# The two-thirds law for the intrinsic coercive field of a ramped ferroelectric film

I want the field at which a uniformly polarised film reverses when the applied field rises at a finite rate $R$. I first locate the static stability limit $E_c$. I then reduce the equation of motion near that limit to a Riccati equation, solve it with Airy functions, and show that reversal comes late by a field $\Delta E\propto R^{2/3}$. For a quartic free energy I also derive the next term, and I finish with a model of an ultrathin P(VDF-TrFE) film.

## Premises and conventions

**Film.** The film has thickness $d$ and a uniform polarisation $P$ along its normal. The temperature is fixed, and the model contains no domain walls and no thermal fluctuations. The electrodes screen the polarisation charge completely, so the field is $E=V/d$, with positive $E$ favouring positive $P$. I call the coercive field of this uniform reversal intrinsic. Units are SI.

**Free energy.** The zero-field free energy per unit volume, $G(P)$, is a smooth, even double well with minima at $\pm P_r$. Primes on $G$ denote derivatives with respect to $P$. On the side $P<0$, the slope $G'$ rises from $-\infty$, with $G''>0$, to a single maximum at $P=-p$, and then falls to $G'(0)=0$. I require $G'''(-p)\neq0$, which at a maximum of $G'$ means $G'''(-p)<0$.

**Dynamics.** The polarisation obeys the Landau–Khalatnikov equation with a constant kinetic coefficient $g>0$:

$$g\,\frac{dP}{dt}=E(t)-G'(P). \tag{1}$$

**Drive.** The voltage is triangular, with amplitude $V_0$ and frequency $f$. It sweeps through $2V_0$ in the half period $1/(2f)$, so on the rising ramp

$$R=\frac{dE}{dt}=\frac{4fV_0}{d}. \tag{2}$$

The peak field $V_0/d$ exceeds the maximum value $G'(-p)$, and the film starts the rising ramp on its negative branch.

**Slow ramp.** By a slow ramp I mean the limit $R\to0$ at fixed $G$, $g$, $V_0$ and $d$. I define the dynamic coercive field $E_c(R)$ as the field at which $P$ passes through zero.

## The static limit and the lag behind it

A static state $P_{\rm eq}(E)$ satisfies $G'(P_{\rm eq})=E$. By Eq. (1), a small departure from it decays at the rate $G''/g$, so the state is stable where $G''>0$. The negative branch therefore ends at $P=-p$, where

$$G''(-p)=0,\qquad E_c\equiv G'(-p),\qquad k\equiv\tfrac12\,|G'''(-p)|. \tag{3}$$

The delay field that I am after is $\Delta E=E_c(R)-E_c$.

Below $E_c$ I write $P=P_{\rm eq}+\delta$ and linearise Eq. (1):

$$g\,\frac{dP_{\rm eq}}{dt}+g\,\frac{d\delta}{dt}=-G''\delta .$$

Differentiating the static condition gives $dP_{\rm eq}/dt=R/G''$. Once the initial transient has decayed, $\delta$ is of order $R$ and $d\delta/dt$ is of order $R^2$. To first order in $R$, then,

$$\delta=-\frac{gR}{(G'')^2}. \tag{4}$$

This lag diverges as $G''\to0$, so the neighbourhood of the stability limit needs an expansion of its own. Equation (4) supplies the condition with which the film enters that neighbourhood.

## Scaling near the stability limit

I put $t=0$ at the instant when $E=E_c$, so that $E-E_c=Rt$, and I measure the polarisation from the limit, $x=P+p$. With Eq. (3) and the negative sign of $G'''$, Taylor's theorem gives

$$G'=E_c-kx^2+mx^3+O(x^4),\qquad m=\tfrac16\,G''''(-p).$$

Equation (1) becomes

$$g\,\frac{dx}{dt}=Rt+kx^2-mx^3+O(x^4). \tag{5}$$

I set $x=x_0y$ and $t=\tau s$, and choose the scales so that the damping term, the ramp term and the quadratic term have equal coefficients:

$$\frac{gx_0}{\tau}=R\tau=kx_0^2 .$$

Equating the first and third expressions gives $x_0=g/(k\tau)$. Equating the second and third then gives $R\tau=g^2/(k\tau^2)$. The scales of time, polarisation and field are thus

$$\tau=\left(\frac{g^2}{kR}\right)^{1/3},\qquad x_0=\left(\frac{gR}{k^2}\right)^{1/3},\qquad E_0=R\tau=\left(\frac{g^2R^2}{k}\right)^{1/3}. \tag{6}$$

Dividing Eq. (5) by $E_0=kx_0^2$ leaves

$$\frac{dy}{ds}=s+y^2-\varepsilon y^3+O(x_0^2y^4),\qquad \varepsilon=\frac{mx_0}{k}. \tag{7}$$

Since $x_0\propto R^{1/3}$, the last two terms vanish as $R\to0$ on any bounded range of $y$. The limiting equation contains no parameter:

$$\frac{dy}{ds}=s+y^2 . \tag{8}$$

For $s<0$ its right side vanishes at $y=\pm\sqrt{-s}$. The derivative of the right side with respect to $y$ is $2y$, so the lower root is the stable branch and the upper root is the unstable one.

On the stable branch $G''=-2kx=2kx_0\sqrt{-s}$. Inserting this in Eq. (4) and using $gR=k^2x_0^3$ gives $\delta/x_0=1/(4s)$. The entry condition is therefore

$$y\simeq-\sqrt{-s}+\frac{1}{4s}\qquad(s\to-\infty). \tag{9}$$

## Solution by Airy functions

Let a dot denote $d/ds$. I substitute $y=-\dot u/u$, which gives $\dot y=-\ddot u/u+y^2$. The quadratic terms in Eq. (8) cancel, and what remains is linear:

$$\ddot u+su=0. \tag{10}$$

This is Airy's equation in the variable $z=-s$. Its general solution is $u=c_1\mathrm{Ai}(z)+c_2\mathrm{Bi}(z)$. With primes on the Airy functions denoting derivatives with respect to their argument,

$$y=\frac{c_1\mathrm{Ai}'(z)+c_2\mathrm{Bi}'(z)}{c_1\mathrm{Ai}(z)+c_2\mathrm{Bi}(z)} .$$

As $z\to+\infty$, Ai decays and Bi grows, with the standard asymptotic forms

$$\frac{\mathrm{Ai}'(z)}{\mathrm{Ai}(z)}\simeq-\sqrt z-\frac1{4z},\qquad \frac{\mathrm{Bi}'(z)}{\mathrm{Bi}(z)}\simeq+\sqrt z-\frac1{4z}.$$

If $c_2\neq0$, Bi dominates at early times and $y$ approaches the unstable branch, contrary to Eq. (9). Hence $c_2=0$, and

$$y_0(s)=\frac{\mathrm{Ai}'(-s)}{\mathrm{Ai}(-s)}. \tag{11}$$

This solution reproduces both terms of Eq. (9), including the lag, which I obtained independently from Eq. (4).

The function $\mathrm{Ai}(-s)$ is positive up to its first zero, at $s=s_*$, where $s_*$ = 2.3381. The normalisation of $u$ does not affect $y$, so I fix it by

$$u(s)=\frac{\mathrm{Ai}(-s)}{\mathrm{Ai}'(-s_*)},$$

which makes $\dot u(s_*)=-1$. Equation (10) gives $\ddot u(s_*)=0$. In terms of $\sigma=s_*-s$ it follows that

$$u=\sigma+O(\sigma^3),\qquad y_0=\frac1\sigma+O(\sigma). \tag{12}$$

The scaled polarisation therefore runs away to $+\infty$ at the finite scaled time $s_*$.

## From the pole to the zero crossing

The coercive field is defined at $P=0$, that is, at $y=p/x_0$. This value grows without bound as $R\to0$, so it lies outside the range in which I justified Eq. (8). I still have to show that the scaled crossing time $s_c$ tends to $s_*$.

I pick a large fixed number $Y$ and call $s_Y$ the scaled time at which $y=Y$. Up to that point Eq. (8) holds in the slow limit, and Eq. (12) gives

$$s_Y\to s_*-\frac1Y+O(Y^{-3})\qquad(R\to0).$$

For large $Y$ this is positive, so the rest of the passage takes place at $E>E_c$.

Next I consider the ratio $(E_c-G')/x^2$ on $0<x\le p$. It is continuous, it is positive because $G'$ falls from its maximum, and it tends to $k$ as $x\to0$. It thus has a positive lower bound $\kappa$ that is independent of $R$. The full equation (1) then implies $g\,dx/dt\ge\kappa x^2$, and the time needed to go from $x=x_0Y$ to $x=p$ is at most

$$\int_{x_0Y}^{\infty}\frac{g\,dx}{\kappa x^2}=\frac{g}{\kappa x_0Y}=\frac{k}{\kappa Y}\,\tau .$$

Consequently

$$s_Y\le s_c\le s_Y+\frac{k}{\kappa Y}.$$

Letting first $R\to0$ and then $Y\to\infty$ squeezes $s_c$ to $s_*$. Since $\Delta E=R\tau s_c=E_0s_c$, I obtain the two-thirds law:

$$\boxed{\;\Delta E\simeq s_*\left(\frac{g^2R^2}{k}\right)^{1/3}\;} \tag{13}$$

The sign $\simeq$ means that the ratio of the two sides tends to one as $R\to0$, under the premises stated above. The free energy enters this delay through the single number $k$.

## The loop under a triangular voltage

After the crossing, the film relaxes to the positive branch in a time that stays bounded as $R\to0$, whereas the time left on the ramp grows as $1/R$. The falling ramp therefore starts on the positive branch. Because $G$ is even, Eq. (1) is unchanged under $P\to-P$, $E\to-E$, and the return crossing occurs at $-E_c(R)$.

With Eq. (2), the two coercive voltages are $\pm V_c(f)$, where

$$V_c(f)=E_cd+\Delta V,\qquad \Delta V=d\,\Delta E\simeq s_*\left(\frac{16\,g^2V_0^2\,d}{k}\right)^{1/3}f^{2/3}. \tag{14}$$

At this order $V_c$ is linear in $f^{2/3}$, with intercept $E_cd$. An eightfold increase of either the frequency or the amplitude multiplies the delay by four.

## The next term for a quartic free energy

I now specialise to

$$G=-\tfrac12aP^2+\tfrac14bP^4,\qquad a,b>0 .$$

Here $P_r=\sqrt{a/b}$, and the condition $G''=-a+3bP^2=0$ gives

$$p=\frac{P_r}{\sqrt3},\qquad E_c=\frac23\,ap,\qquad k=3bp=\frac ap,\qquad m=b. \tag{15}$$

I introduce the relaxation time $t_0=g/a$ and the dimensionless rate $r=t_0R/E_c$. Substituting Eq. (15) in Eqs. (6) and (7) yields

$$E_0=\left(\frac32\right)^{1/3}r^{2/3}E_c,\qquad \varepsilon=\frac{x_0}{3p}=\left(\frac{2r}{81}\right)^{1/3},\qquad \varepsilon E_0=\frac{t_0R}{3}. \tag{16}$$

Because $G'$ is a cubic, the Taylor series terminates, and the full equation of motion is

$$\dot y=s+y^2-\varepsilon y^3, \tag{17}$$

with $P=0$ at $y=1/(3\varepsilon)$. I solve it in two overlapping regions.

**Near the stability limit.** I put $y=y_0+\varepsilon y_1$. The terms of first order in $\varepsilon$ give $\dot y_1=2y_0y_1-y_0^3$. Since $y_0=-\dot u/u$, the factor $u^2$ integrates this equation:

$$\frac{d}{ds}\left(u^2y_1\right)=\frac{\dot u^3}{u}.$$

The product $u^2y_1$ vanishes as $s\to-\infty$, because on the stable branch $y_1$ grows as a power of $|s|$ while $u$ decays faster than any power. Two identities follow from Eq. (10) by differentiation:

$$\frac{d}{ds}\left[\dot u^2\ln u+su^2\left(\ln u-\tfrac12\right)\right]=\frac{\dot u^3}{u}+u^2\left(\ln u-\tfrac12\right),\qquad \frac{d}{ds}\left[\dot u^2+su^2\right]=u^2 .$$

The second shows that $\int_{-\infty}^{s_*}u^2\,ds=1$. The first, together with Eq. (12), then gives $u^2y_1\simeq\ln\sigma+C$ as $\sigma\to0$, where

$$C=\frac12-\int_{-\infty}^{s_*}u^2\ln u\,ds .$$

Quadrature gives $C$ = 1.009. Near the pole I thus have $y\simeq1/\sigma+\varepsilon(\ln\sigma+C)/\sigma^2$. Inverting this to first order in $\varepsilon$,

$$s\simeq s_*-\frac1y+\varepsilon\,(\ln y-C). \tag{18}$$

**During the runaway.** For large $y$ I drop $s$ beside $y^2(1-\varepsilon y)$ in Eq. (17). Up to the crossing $1-\varepsilon y\ge2/3$, so this changes $ds/dy$ by $O(y^{-4})$ and the elapsed time by $O(y^{-3})$. Partial fractions give

$$\frac{ds}{dy}=\frac1{y^2(1-\varepsilon y)}=\frac1{y^2}+\frac{\varepsilon}{y}+\frac{\varepsilon^2}{1-\varepsilon y},$$

and hence, with an integration constant $K$,

$$s=K-\frac1y+\varepsilon\ln\frac{y}{1-\varepsilon y}. \tag{19}$$

**Matching.** I compare Eqs. (18) and (19) at $y\sim\varepsilon^{-1/2}$, where both $y^{-3}$ and $\varepsilon\ln(1-\varepsilon y)$ are of order $\varepsilon^{3/2}$. Agreement through first order in $\varepsilon$ requires $K=s_*-\varepsilon C$. Setting $y=1/(3\varepsilon)$ in Eq. (19) gives

$$s_c\simeq s_*+\varepsilon\left[\ln\frac1{2\varepsilon}-3-C\right].$$

Multiplying by $E_0$ and using Eq. (16), I find

$$\Delta E\simeq s_*\left(\frac32\right)^{1/3}r^{2/3}E_c+\frac{t_0R}{3}\left[\ln\frac1{2\varepsilon}-3-C\right]. \tag{20}$$

The first term is Eq. (13). The ratio of the second term to the first is of order $\varepsilon\ln(1/\varepsilon)$, which tends to zero as $R\to0$.

## Numerical illustration: a model P(VDF-TrFE) film

I represent an ultrathin P(VDF-TrFE) film by the quartic model with three assumed parameters: a remanent polarisation $P_r$ = 0.1 C/m², a static intrinsic coercive field $E_c$ = 500 MV/m and a relaxation time $t_0$ = 1000 ns. The results below belong to this model and are not properties of the real copolymer.

The film is 4 nm thick. The triangular voltage has an amplitude of 4 V and a frequency of 100 Hz. I obtain $a$ from Eq. (15), then $b=a/P_r^2$ and $g=at_0$. Equations (2), (6), (15) and (16) give the remaining entries.

| Quantity | Value |
|---|---|
| $a$ | 1.30 × 10¹⁰ V m/C |
| $b$ | 1.30 × 10¹² V m⁵/C³ |
| $g$ | 1.30 × 10⁴ V m s/C |
| $k$ | 2.25 × 10¹¹ V m³/C² |
| Ramp rate $R$ | 4.00 × 10¹¹ V/(m s) |
| Time scale $\tau$ | 1.23 × 10⁻⁵ s |
| Polarisation scale $x_0$ | 0.00468 C/m² |
| Field scale $E_0$ | 4.93 MV/m |
| Dimensionless rate $r$ | 8.00 × 10⁻⁴ |
| Expansion parameter $\varepsilon$ | 0.0270 |

By Eq. (13), the polarisation crosses zero a time $s_*\tau$ = 2.88 × 10⁻⁵ s after the field passes $E_c$. The delay field is $\Delta E$ = 11.5 MV/m, or 2.31 percent of $E_c$. The coercive voltage rises from its static value of 2.000 V to 2.046 V, which is below the amplitude, so the crossing occurs on the rising ramp.

To test the expansion I also integrate the full equation (17) by the fourth-order Runge–Kutta method, starting at $s$ = −3 on $y=-\sqrt{-s}$, taking fifteen steps of 0.3 in $s$ and then eight equal steps in $\ln y$, and stopping at $y=1/(3\varepsilon)$. The three calculations compare as follows.

| Calculation | $s_c$ | $\Delta V$ (mV) |
|---|---|---|
| Two-thirds law, Eq. (14) | 2.338 | 46.1 |
| With the next term, Eq. (20) | 2.309 | 45.5 |
| Integration of Eq. (17) | 2.306 | 45.5 |

Equation (20) agrees with the integration to better than half a percent. The two-thirds law alone lies 1.4 percent above the integrated delay, and it gives a hysteresis loop that is wider than the static loop by $2\Delta V$ = 92.3 mV.

How slow must the ramp be for the two-thirds law to hold? I plot the scaled delay $s_c=\Delta E/E_0$ against frequency for the same model film, with $d$ = 4 nm and $V_0$ = 4 V held fixed, so that the law is the horizontal line $s_c=s_*$. The integration stays close to this line up to about the tabulated 100 Hz and falls increasingly below it at higher frequencies, a trend that Eq. (20) reproduces.

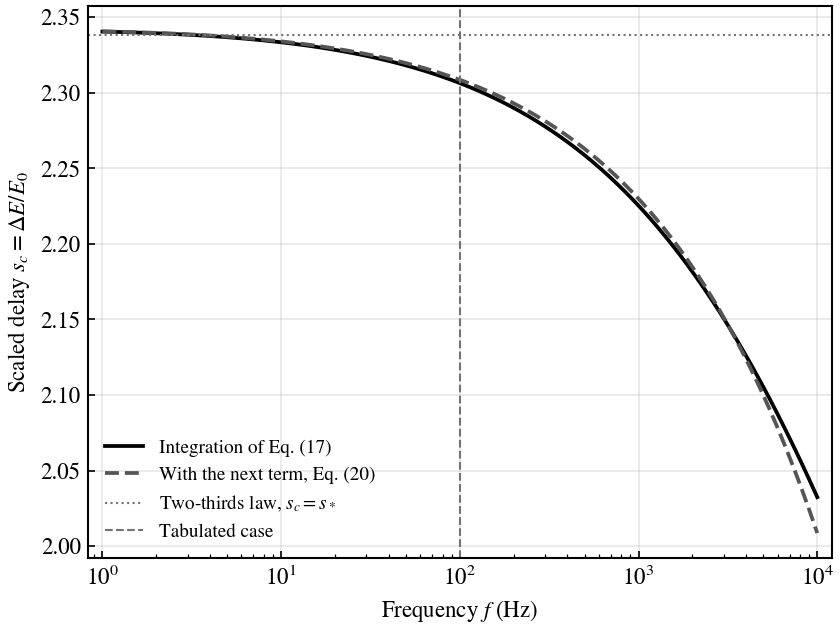

